# Extracting $f_T$ from the inverse current gain at one frequency

Let a transistor have a short-circuit current gain with a single pole,

$$h_{21}(f)=\frac{b_0}{1+j\,b_0 f/f_T},\tag{1}$$

where $b_0$ and $f_T$ are real, positive constants. Here $b_0$ is the low-frequency gain, and (1) defines $f_T$ as the product of $b_0$ and the corner frequency $f_b=f_T/b_0$. The complex gain at a single frequency $f>0$ then gives

$$f_T=\frac{f}{\operatorname{Im}(1/h_{21})}.\tag{2}$$

Equation (2) holds at every frequency at which (1) holds, above or below the corner, and it remains valid in the limit $b_0\to\infty$.

## Conventions

The device is a silicon MOSFET in the common-source connection, with the body tied to the source. Port 1 lies between gate and source, and port 2 between drain and source. Signals are small variations about a fixed bias point, so the two-port is linear.

Voltages and currents are phasors with time dependence $e^{j\omega t}$, where $\omega=2\pi f$ and $j^2=-1$. The opposite convention, $e^{-j\omega t}$, conjugates $h_{21}$ and puts a minus sign into (2). Both port currents count as positive when they flow into the device.

The admittance matrix $Y$ is defined by

$$I_1=y_{11}V_1+y_{12}V_2,\qquad I_2=y_{21}V_1+y_{22}V_2 .$$

The current gain is taken with the drain shorted for the signal, $V_2=0$, while the drain bias stays in place:

$$h_{21}=\left.\frac{I_2}{I_1}\right|_{V_2=0}=\frac{y_{21}}{y_{11}}.\tag{3}$$

## The smallest model

The model has one gate node and three elements, whose values are real and independent of frequency.

- A capacitance $C>0$ connects gate and source.
- A conductance $G\ge 0$ in parallel with $C$ represents gate leakage.
- A controlled source draws the current $g_mV_1$ from drain to source. The transconductance $g_m$ is positive, and the current follows the gate voltage without delay.

No element connects gate and drain. An insulating gate corresponds to $G=0$.

For the numbers we take the assumed values $g_m$ = 30 mS and $C$ = 40 fF. All numerical results below belong to this model transistor.

## Solution in closed form

Kirchhoff's current law at the gate and at the drain gives

$$I_1=(G+j\omega C)\,V_1,\qquad I_2=g_mV_1 .\tag{4}$$

Thus $y_{11}=G+j\omega C$, $y_{21}=g_m$ and $y_{12}=y_{22}=0$. By (3),

$$h_{21}=\frac{g_m}{G+j\omega C}.\tag{5}$$

For $G>0$, dividing numerator and denominator by $G$ turns (5) into (1), with

$$b_0=\frac{g_m}{G},\qquad f_T=\frac{g_m}{2\pi C},\qquad f_b=\frac{G}{2\pi C}.\tag{6}$$

The inverse of (5) is a sum of two terms:

$$\frac{1}{h_{21}}=\frac{G}{g_m}+j\,\frac{\omega C}{g_m}=\frac{1}{b_0}+j\,\frac{f}{f_T}.\tag{7}$$

The real part contains the leakage and not the capacitance. The imaginary part contains the capacitance and not the leakage. Solving the imaginary part for $f_T$ gives (2), and the real part gives $b_0=1/\operatorname{Re}(1/h_{21})$. As the frequency rises, $1/h_{21}$ moves up a vertical line in the complex plane, at the distance $1/b_0$ from the imaginary axis and at the constant rate $1/f_T$.

The same separation appears in the time domain. With gate voltage $v(t)$, the currents are $i_1=Gv+C\,dv/dt$ and $i_2=g_mv$. Eliminating $v$ gives

$$i_1=\frac{i_2}{b_0}+\tau\,\frac{di_2}{dt},\qquad \tau=\frac{C}{g_m}=\frac{1}{2\pi f_T}.$$

A drain current $i_2=A\cos\omega t$ therefore requires the gate current

$$i_1=\frac{A}{b_0}\cos\omega t-A\,\omega\tau\sin\omega t .$$

The leakage current is in phase with the drain current, and the charging current leads it by a quarter period. Taking the imaginary part in (7) selects the charging current, however large the leakage current beside it is.

None of the three elements can be dropped without losing part of (1). Without $g_m$ the gain vanishes, without $C$ it has no frequency dependence, and without $G$ the low-frequency gain is infinite. The limit $b_0\to\infty$ thus needs two elements, and a finite $b_0$ needs three.

## Comparison with the magnitude of the gain

Two estimates of $f_T$ can be formed from one reading:

$$f_I=\frac{f}{\operatorname{Im}(1/h_{21})},\qquad f_M=f\,|h_{21}| .$$

The estimate $f_M$ is the frequency at which a straight line through the reading, falling by 20 dB per decade, reaches unit gain. From (7),

$$|h_{21}|^{-2}=\frac{1}{b_0^2}+\frac{f^2}{f_T^2},\tag{8}$$

so that

$$f_I=f_T,\qquad f_M=\frac{f_T}{\sqrt{1+(f_b/f)^2}} .\tag{9}$$

Differentiating the logarithm of (8) gives the slope of the gain curve in dB per decade:

$$s=\frac{d\,(20\log_{10}|h_{21}|)}{d\log_{10}f}=-\frac{20\,f^2}{f^2+f_b^2}.\tag{10}$$

The slope tends to zero for $f\ll f_b$ and to $-20$ for $f\gg f_b$. For finite $b_0$, the estimate $f_M$ lies below $f_T$ at every frequency. By (9), keeping its relative shortfall at or below a fraction $\delta$ requires

$$\frac{f}{f_b}\ge\frac{1-\delta}{\sqrt{1-(1-\delta)^2}} .$$

For $\delta$ = 1 %, the frequency must be at least 7.02 times the corner frequency. The estimate $f_I$ carries no such condition.

Setting $|h_{21}|=1$ in (8) gives the unity-gain frequency, which exists for $b_0>1$:

$$f_u=f_T\sqrt{1-\frac{1}{b_0^2}} .\tag{11}$$

Equation (2) therefore returns the gain–bandwidth product $b_0f_b$. At finite $b_0$, the unity-gain frequency follows from it through (11), with $b_0$ taken from the real part of the same reading.

## Infinite low-frequency gain at 10 GHz

Let $G\to0$ at fixed $g_m$, $C$ and $f>0$. Then $b_0\to\infty$ and $f_b\to0$, while $f_T$ in (6) is unchanged. Equations (5) and (7) become

$$h_{21}=-j\,\frac{f_T}{f},\qquad \frac{1}{h_{21}}=j\,\frac{f}{f_T}.\tag{12}$$

The inverse gain lies on the imaginary axis, and the slope (10) is $-20$ dB per decade at every positive frequency. Equations (9) and (11) give $f_I=f_M=f_u=f_T$ in this limit.

At $f$ = 10 GHz, the model gives the following values.

| Quantity | Value |
|---|---|
| Gate susceptance $\omega C$ | 2.513 mS |
| Gain magnitude $g_m/(\omega C)$ | 11.94, or 21.5 dB |
| $\operatorname{Im}(1/h_{21})$ | 0.08378 |
| Extracted $f_I$ | 119.37 GHz |
| $g_m/(2\pi C)$ from the elements | 119.37 GHz |
| Time constant $\tau$ | 1.33 ps |

### The same extraction from scattering parameters

Take the same real reference impedance $Z_0$ at both ports, and define the incident and outgoing waves by $V_k^{\pm}=(V_k\pm Z_0I_k)/2$. The scattering matrix maps incident onto outgoing waves, $V^-=SV^+$. With $\mathbf 1$ the unit matrix, it is

$$S=(\mathbf 1-Z_0Y)(\mathbf 1+Z_0Y)^{-1}.$$

A short at port 2 means $V_2^-=-V_2^+$, so $V_2^+=-S_{21}V_1^+/(1+S_{22})$. The port currents are then $Z_0I_2=2V_2^+$ and $Z_0I_1=(1-S_{11})V_1^+-S_{12}V_2^+$. Their ratio is

$$\frac{1}{h_{21}}=-\frac{(1-S_{11})(1+S_{22})+S_{12}S_{21}}{2S_{21}}.\tag{13}$$

For the model (4), $S_{12}=0$ and $S_{22}=1$, and

$$S_{11}=\frac{1-Z_0y_{11}}{1+Z_0y_{11}},\qquad S_{21}=-\frac{2Z_0g_m}{1+Z_0y_{11}}.$$

With $Z_0$ = 50 Ω, $G=0$ and $f$ = 10 GHz, these are

- $S_{11}$ = 0.9689 − $j$ 0.2474,
- $S_{21}$ = -2.9534 + $j$ 0.3711.

Equation (13) reduces to $1/h_{21}=-(1-S_{11})/S_{21}$, whose imaginary part is 0.08378. Equation (2) then returns 119.37 GHz, in agreement with the table.

## Finite low-frequency gain

To move the corner past the measuring frequency, keep $g_m$ and $C$ and add the assumed leakage conductances 0.3, 3 and 15 mS. At $f$ = 10 GHz, the imaginary part of $1/h_{21}$ is 0.08378 in every row.

| $G$ (mS) | $b_0$ | $f_b$ (GHz) | $f_I$ (GHz) | $f_M$ (GHz) | $f_u$ (GHz) |
|---|---|---|---|---|---|
| 0 | $\infty$ | 0 | 119.37 | 119.37 | 119.37 |
| 0.3 | 100 | 1.19 | 119.37 | 118.52 | 119.36 |
| 3 | 10 | 11.9 | 119.37 | 76.66 | 118.77 |
| 15 | 2 | 59.7 | 119.37 | 19.73 | 103.37 |

In the last two rows the measuring frequency lies below the corner. In the last row the slope (10) is −0.546 dB per decade and $f_M$ is 16.5 % of $f_T$, while $f_I$ still equals $f_T$.

Compared with $f_I$, which equals $f_T$ = 119.37 GHz at every frequency and for every leakage, the estimate $f_M$ falls short and approaches $f_T$ only well above the corner. The plot shows both against the measuring frequency for the three leakage conductances, with $g_m$ = 30 mS and $C$ = 40 fF held fixed. Each $f_M$ curve passes through $f_T/\sqrt{2}$ at its own corner $f_b$, so a larger leakage moves the rise to higher frequencies.

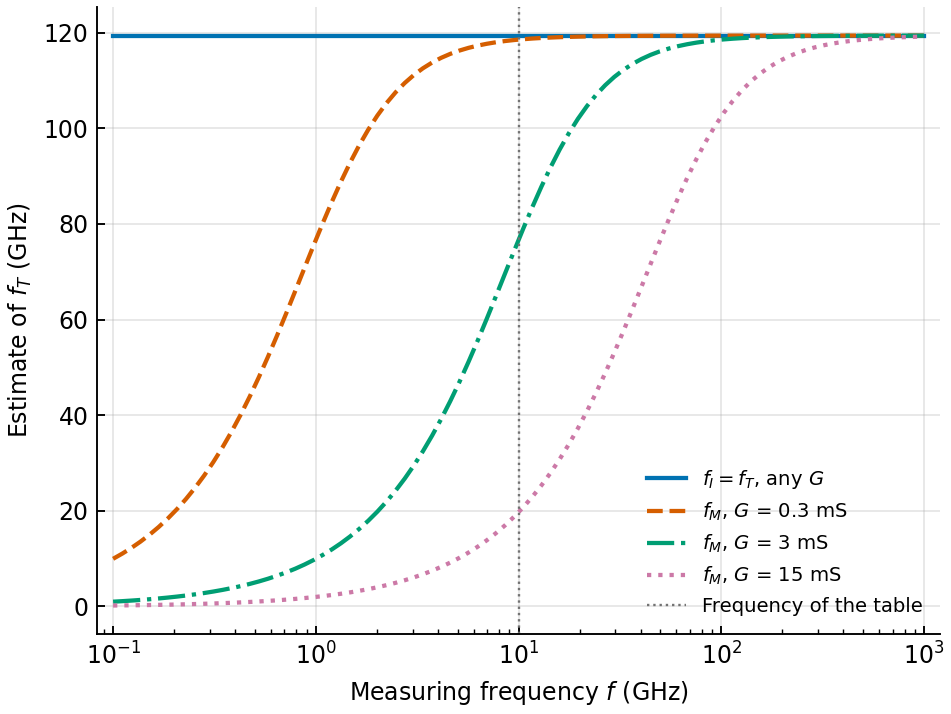

## Comparison with the general statement

Any gain of the form (1) is reproduced by the model. For given $b_0$ and $f_T$, choose any $g_m>0$ and set $G=g_m/b_0$ and $C=g_m/(2\pi f_T)$. The three-element circuit therefore covers the whole family (1), and (2) holds for every linear two-port with that gain, whatever its internal circuit. Scaling $g_m$, $G$ and $C$ by a common factor leaves (5) unchanged, so the current gain fixes two ratios of the elements and leaves their common scale open.

Conversely, suppose that over some band $\operatorname{Re}(1/h_{21})$ is a positive constant and $\operatorname{Im}(1/h_{21})$ is a positive constant times $f$. Then $1/h_{21}$ has the form (7), and the gain is (1) in that band. A real part of zero gives the limit (12).

One reading supplies two real numbers for the two constants $b_0$ and $f_T$. Any reading of $1/h_{21}$ with positive real and imaginary parts can therefore be fitted by (1). A second frequency provides a test, since it must return the same $f_I$ and the same real part.

## Changing the premises

### Gate resistance and drain admittance

Insert a resistance between the gate terminal and the gate node, and an admittance between drain and source. Let the voltage of the inner gate node control the source. The resistance passes $I_1$ unchanged, so this voltage remains $I_1/(G+j\omega C)$. The drain admittance carries no signal current, because $V_2=0$. Equations (5) and (2) are therefore unchanged.

### Gate–drain capacitance

Set $G=0$, and connect a part $rC$ of the gate capacitance to the drain, with $0<r<1$. The part $(1-r)C$ stays connected to the source, and $f_T$ still denotes $g_m/(2\pi C)$. With the drain shorted, $I_1=j\omega CV_1$ and $I_2=(g_m-j\omega rC)V_1$. Writing $x=f/f_T$, we find

$$h_{21}=-r-\frac{j}{x},\qquad \frac{1}{h_{21}}=\frac{-r x^2+jx}{1+r^2x^2}.\tag{14}$$

The real part of the inverse gain is negative, so this gain is outside the family (1). From (14),

$$f_I=f_T\,(1+r^2x^2),\qquad f_u=\frac{f_T}{\sqrt{1-r^2}}.$$

For an assumed $r$ = 0.25 at 10 GHz, the real part of $1/h_{21}$ is −0.00175. The estimate $f_I$ exceeds $f_T$ by 0.0439 %, and $f_u$ exceeds it by 3.28 %. In this circuit the first form of (14) still gives $f_T$ from one reading, as $f_T=-f\operatorname{Im}h_{21}$.

### A phase error in the reading

Return to the three-element model, and let the reading be $h_{21}e^{j\theta}$ with a phase error $\theta$. By (7), the imaginary part of its inverse is $(f/f_T)\cos\theta-(1/b_0)\sin\theta$. Hence

$$f_I=\frac{f_T}{\cos\theta-(f_b/f)\sin\theta}.\tag{15}$$

To first order in $\theta$, the relative error is $\theta f_b/f$. It grows as the frequency is lowered, and this first-order term vanishes for $b_0\to\infty$.

Take an assumed $\theta$ = 0.01 rad and $G$ = 0.3 mS. Equation (15) gives an error of 0.125 % at 10 GHz and of 13.6 % at 0.1 GHz, which is below the corner. For $G=0$ the error is $1/\cos\theta-1$, or 0.0050 %, at every frequency.

## Range of validity

Equation (2) rests on a linear two-port at fixed bias, a drain shorted for the signal, the convention $e^{j\omega t}$, and a gain of the form (1) or its limit (12). In the circuit, that form follows from frequency-independent $g_m$, $C$ and $G$, a drain current without delay, and the absence of a gate–drain element. Under these premises, (2) holds for every $f>0$, with no condition on $f/f_b$.